# Stabilisation of nickel monosilicide by an alloying metal

A metal B that dissolves in NiSi but not in NiSi$_2$ raises the temperature at which NiSi and silicon react to form NiSi$_2$. For ideal mixing, and for a reaction enthalpy $H$ and entropy $S$ that do not depend on temperature, the equilibrium temperature of Ni$_{1-x}$B$_x$Si in contact with silicon is

$$T(x)=\frac{H}{S+R\ln(1-x)},\qquad S+R\ln(1-x)>0 .$$

This page derives the formula by counting atomic arrangements, shows what happens when the denominator is not positive, and follows the reaction above $T(x)$, where the remaining monosilicide becomes richer in B.

## 1. Reaction, conventions and premises

The reaction is

$$\mathrm{NiSi}+\mathrm{Si}\rightarrow\mathrm{NiSi_2}.$$

All reaction quantities are products minus reactants, per mole of NiSi$_2$ formed. One mole of NiSi$_2$ takes up one mole of nickel, so they are also quantities per mole of nickel transferred. A positive reaction free energy opposes the formation of NiSi$_2$. The composition variable $x$ is the fraction of metal sites in the monosilicide that B occupies, with $0\le x<1$.

The premises are:

1. Temperature and pressure are fixed, so equilibrium is the minimum of the Gibbs free energy $G$.
2. Three phases can be present: the monosilicide solution Ni$_{1-x}$B$_x$Si, pure silicon and pure NiSi$_2$. Melting and further compounds are excluded.
3. In the monosilicide, Ni and B share the metal sites at random. Every silicon site is filled by silicon. Apart from the entropy of arrangement, the free energy is the sum of the contributions of the NiSi and BSi formula units. This is what *ideal* means here.
4. Interface and strain energies are zero.
5. For the reaction of pure NiSi, $H$ and $S$ are constants, with $H>0$ and $S>0$.

Under premise 5 the reaction free energy without B is

$$\Delta G_0(T)=H-TS .$$

It is positive below and negative above

$$T_0=\frac{H}{S}.$$

Without B, NiSi with silicon is therefore the stable pair below $T_0$, and NiSi$_2$ forms above it.

## 2. Chemical potential of NiSi in the solution

Let a monosilicide crystal contain $N_{\mathrm{Ni}}$ nickel atoms and $N_{\mathrm B}$ atoms of B on $N=N_{\mathrm{Ni}}+N_{\mathrm B}$ metal sites. The number of distinct arrangements is

$$W(N_{\mathrm{Ni}},N_{\mathrm B})=\frac{N!}{N_{\mathrm{Ni}}!\,N_{\mathrm B}!}.$$

By premise 3 all arrangements have the same energy, so the entropy of arrangement is $k_{\mathrm B}\ln W$. The free energy of the crystal is

$$G_{\mathrm{sol}}=N_{\mathrm{Ni}}\,g_{\mathrm{NiSi}}+N_{\mathrm B}\,g_{\mathrm{BSi}}-k_{\mathrm B}T\ln W .$$

Here $g_{\mathrm{NiSi}}$ is the free energy per formula unit of pure NiSi, and $g_{\mathrm{BSi}}$ is that of BSi in the same crystal structure.

The chemical potential of NiSi is the change in $G_{\mathrm{sol}}$ when one formula unit of NiSi is added at fixed $N_{\mathrm B}$. The addition brings one nickel atom and one metal site. It changes the number of arrangements by the factor

$$\frac{W(N_{\mathrm{Ni}}+1,N_{\mathrm B})}{W(N_{\mathrm{Ni}},N_{\mathrm B})}
=\frac{(N+1)!}{(N_{\mathrm{Ni}}+1)!\,N_{\mathrm B}!}\cdot\frac{N_{\mathrm{Ni}}!\,N_{\mathrm B}!}{N!}
=\frac{N+1}{N_{\mathrm{Ni}}+1}.$$

For a large crystal, $N\to\infty$ at fixed $N_{\mathrm{Ni}}/N=1-x$, this factor tends to $1/(1-x)$. Hence, per formula unit,

$$\mu_{\mathrm{NiSi}}=g_{\mathrm{NiSi}}-k_{\mathrm B}T\ln\frac{1}{1-x}=g_{\mathrm{NiSi}}+k_{\mathrm B}T\ln(1-x).$$

Multiplication by Avogadro's number turns $k_{\mathrm B}$ into the gas constant $R$. With $\mu^{0}_{\mathrm{NiSi}}$ for the molar free energy of pure NiSi,

$$\mu_{\mathrm{NiSi}}(T,x)=\mu^{0}_{\mathrm{NiSi}}(T)+RT\ln(1-x).$$

For $0<x<1$ the logarithm is negative, so dissolved B lowers the chemical potential of NiSi. The free energy of BSi does not appear, because the number of B atoms was held fixed.

## 3. Reaction free energy with dissolved B

Transfer a small amount of NiSi out of the solution and let it react with silicon. The amount is taken so small that $x$ stays the same. Silicon and NiSi$_2$ are pure by premise 2, so their chemical potentials keep the values $\mu^0_{\mathrm{Si}}$ and $\mu^0_{\mathrm{NiSi_2}}$. Per mole of nickel transferred,

$$\Delta G(T,x)=\mu^0_{\mathrm{NiSi_2}}-\mu^0_{\mathrm{Si}}-\mu_{\mathrm{NiSi}}(T,x).$$

Inserting the chemical potential from Section 2 gives

$$\Delta G(T,x)=\Delta G_0(T)-RT\ln(1-x).$$

The added term $-RT\ln(1-x)$ is positive for $0<x<1$. Dissolved B therefore raises the free energy of the reaction.

With $\Delta G_0=H-TS$ the terms can be regrouped:

$$\Delta G(T,x)=H-T\left[S+R\ln(1-x)\right].$$

The reaction enthalpy is still $H$, while the reaction entropy has become

$$-\left(\frac{\partial\Delta G}{\partial T}\right)_x=S+R\ln(1-x).$$

The stabilisation is thus entropic. A formula unit of NiSi that leaves the solution takes a metal site with it, and the remaining atoms have fewer arrangements.

## 4. Equilibrium temperature

Write $D(x)=S+R\ln(1-x)$ for the reaction entropy at composition $x$. There are two cases.

**Positive $D$.** The free energy $\Delta G=H-TD$ falls linearly with temperature, starting from $H>0$. It has one zero, at

$$\boxed{T(x)=\frac{H}{S+R\ln(1-x)}}$$

Below this temperature $\Delta G>0$, and above it $\Delta G<0$.

**Zero or negative $D$.** Now $\Delta G=H-TD\ge H>0$ at every temperature. There is no equilibrium temperature, and a solution of this composition does not react with silicon to form NiSi$_2$. Inserting such a composition into the boxed formula would give a division by zero or a negative temperature.

The composition that separates the cases follows from $D(x_c)=0$:

$$\ln(1-x_c)=-\frac{S}{R},\qquad x_c=1-e^{-S/R}.$$

Since $D$ decreases with $x$, the boxed formula holds for $0\le x<x_c$.

### Rise with composition

Taking the reciprocal of the boxed formula gives

$$\frac{1}{T(x)}=\frac{1}{T_0}+\frac{R}{H}\ln(1-x).$$

Differentiating both sides with respect to $x$,

$$-\frac{1}{T^2}\frac{dT}{dx}=-\frac{R}{H(1-x)},\qquad
\frac{dT}{dx}=\frac{R\,T(x)^2}{H(1-x)}>0 .$$

The equilibrium temperature rises steadily with the B content. At $x=0$ the slope is $RT_0^2/H=RT_0/S$, so the rise to first order in $x$ is

$$T(x)-T_0\approx T_0\,\frac{R\,x}{S}.$$

This estimate is a lower bound. The inequality $\ln(1-x)\le -x$ gives $0<D\le S-Rx$. With $1/(1-q)\ge 1+q$ for $0\le q<1$ and $q=Rx/S$,

$$T(x)\ge\frac{H}{S-Rx}=\frac{T_0}{1-Rx/S}\ge T_0\left(1+\frac{Rx}{S}\right).$$

## 5. What happens above the equilibrium temperature

The derivation so far concerns the first small amount of NiSi$_2$. As the reaction goes on, nickel leaves the monosilicide and B stays behind, so $x$ grows. The final state follows from the B balance.

Start with a monosilicide that contains one mole of metal atoms, of which $x_0$ moles are B, with $0<x_0<1$. Let at least $1-x_0$ moles of silicon be available. After $\xi$ moles of NiSi$_2$ have formed, the solution holds $1-x_0-\xi$ moles of Ni and $x_0$ moles of B. If it is homogeneous, its composition is

$$x(\xi)=\frac{x_0}{1-\xi},\qquad 1-x(\xi)=\frac{1-x_0-\xi}{1-\xi},\qquad 0\le\xi<1-x_0 .$$

The derivative of the total free energy with respect to $\xi$ is the reaction free energy at the current composition. With $\xi$ and $x_0$ standing for the numbers of moles,

$$\frac{dG}{d\xi}=H-TS-RT\ln\frac{1-x_0-\xi}{1-\xi}.$$

A second differentiation gives

$$\frac{d^2G}{d\xi^2}=RT\left(\frac{1}{1-x_0-\xi}-\frac{1}{1-\xi}\right)=\frac{RT\,x_0}{(1-\xi)(1-x_0-\xi)}>0 .$$

The slope of $G$ therefore increases throughout the reaction. Two conclusions follow.

**No reaction at or below $T(x_0)$.** If $\Delta G(T,x_0)\ge 0$, the slope is non-negative at $\xi=0$ and positive afterwards. The minimum of $G$ lies at $\xi=0$. The condition found for the first small amount thus decides about every larger amount as well.

**Partial reaction above $T(x_0)$.** If $\Delta G(T,x_0)<0$, the slope starts negative. It tends to $+\infty$ as $\xi\to 1-x_0$, because the argument of the logarithm tends to zero. In between there is one zero, and it is the minimum of $G$. Setting the slope to zero gives the composition of the monosilicide that remains:

$$\ln(1-x_{\mathrm{eq}})=\frac{H}{RT}-\frac{S}{R},\qquad
x_{\mathrm{eq}}(T)=1-\exp\left(\frac{H}{RT}-\frac{S}{R}\right).$$

This is the boxed formula solved for $x$. The B balance $x_{\mathrm{eq}}(1-\xi_{\mathrm{eq}})=x_0$ then yields

$$\xi_{\mathrm{eq}}=1-\frac{x_0}{x_{\mathrm{eq}}}.$$

The fraction of the nickel that has gone into NiSi$_2$ is

$$\varphi=\frac{\xi_{\mathrm{eq}}}{1-x_0}=\frac{x_{\mathrm{eq}}-x_0}{x_{\mathrm{eq}}(1-x_0)} .$$

Since $x_{\mathrm{eq}}<x_c<1$ at every finite temperature, $\varphi$ stays below one. Under the premises, $T(x_0)$ is the temperature at which the reaction begins, and some nickel remains in the monosilicide above it.

### Two free energies per mole of nickel

The term $-RT\ln(1-x)$ belongs to a transfer at fixed composition. Removing all the nickel is a different process, because it also leaves unmixed BSi behind. Its free energy change is the integral of the slope:

$$\int_0^{1-x_0}\frac{dG}{d\xi}\,d\xi=(1-x_0)(H-TS)-RT\left[(1-x_0)\ln(1-x_0)+x_0\ln x_0\right].$$

Division by the $1-x_0$ moles of nickel gives the average

$$\overline{\Delta G}=H-TS-RT\ln(1-x_0)-RT\,\frac{x_0}{1-x_0}\ln x_0 .$$

The last term is positive and is absent from $\Delta G(T,x_0)$. The zero of $\overline{\Delta G}$ is not the equilibrium temperature, since the minimum of $G$ is never at complete removal of the nickel. The start of the reaction is set by $\Delta G(T,x_0)=0$.

## 6. Illustration: a model of Ni$_{1-x}$Pt$_x$Si on silicon

Let B be platinum, with $x_0$ = 0.10, and let the silicon substrate supply all the silicon that the reaction can use. The model assumes that platinum meets the premises of Section 1. It uses an assumed reaction enthalpy $H$ = 4000 J/mol and an assumed reaction entropy $S$ = 5.0 J/(mol K). The temperatures below are results of this model and not measured properties of the silicide.

**Without platinum.** The equilibrium temperature is $T_0=H/S$ = 800 K.

**With platinum.** The change in reaction entropy is

$R\ln(1-x_0)$ = −0.876 J/(mol K),

which leaves a denominator of 4.12 J/(mol K). It is positive, and $x_0$ lies below the limiting composition $x_c$ = 0.452. The boxed formula applies and gives

$T(x_0)$ = 970 K.

Platinum raises the equilibrium temperature by 170 K. The first-order estimate $T_0Rx_0/S$ is 133 K, which lies below the full rise, as the bound in Section 4 requires.

The platinum fraction $x$ is varied in the plot of the equilibrium temperature $T(x)$ and its first-order estimate, with $H$ = 4000 J/mol and $S$ = 5.0 J/(mol K) held fixed. Both curves leave $T_0$ with the same slope, but the full result bends upward, so the estimate falls further behind as the platinum content grows.

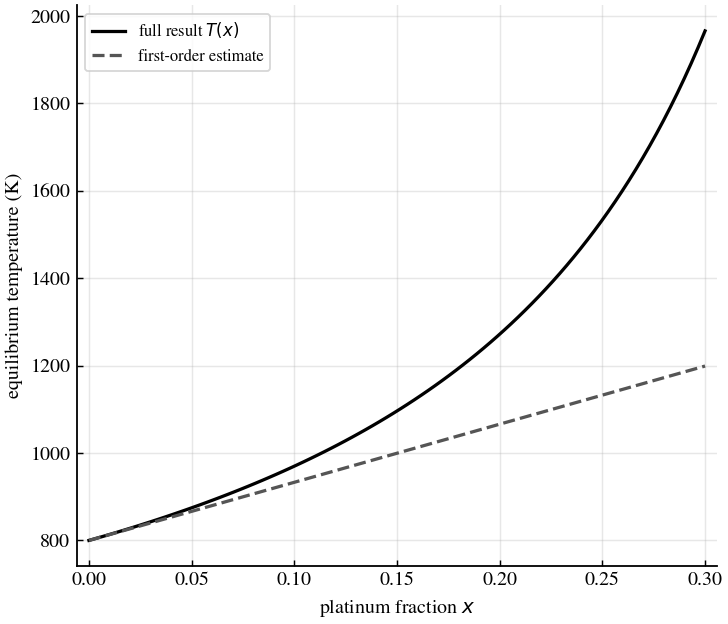

**Two annealing temperatures.** The first is chosen between $T_0$ and $T(x_0)$, the second above $T(x_0)$.

- At 900 K the reaction free energy is −500 J/mol without platinum and 288 J/mol with it. Pure NiSi would react with the silicon, while the alloyed monosilicide is stable.
- At 1050 K the alloyed monosilicide reacts in part. The solution that remains has a platinum fraction $x_{\mathrm{eq}}$ = 0.133, and 27.8 % of the nickel is in NiSi$_2$.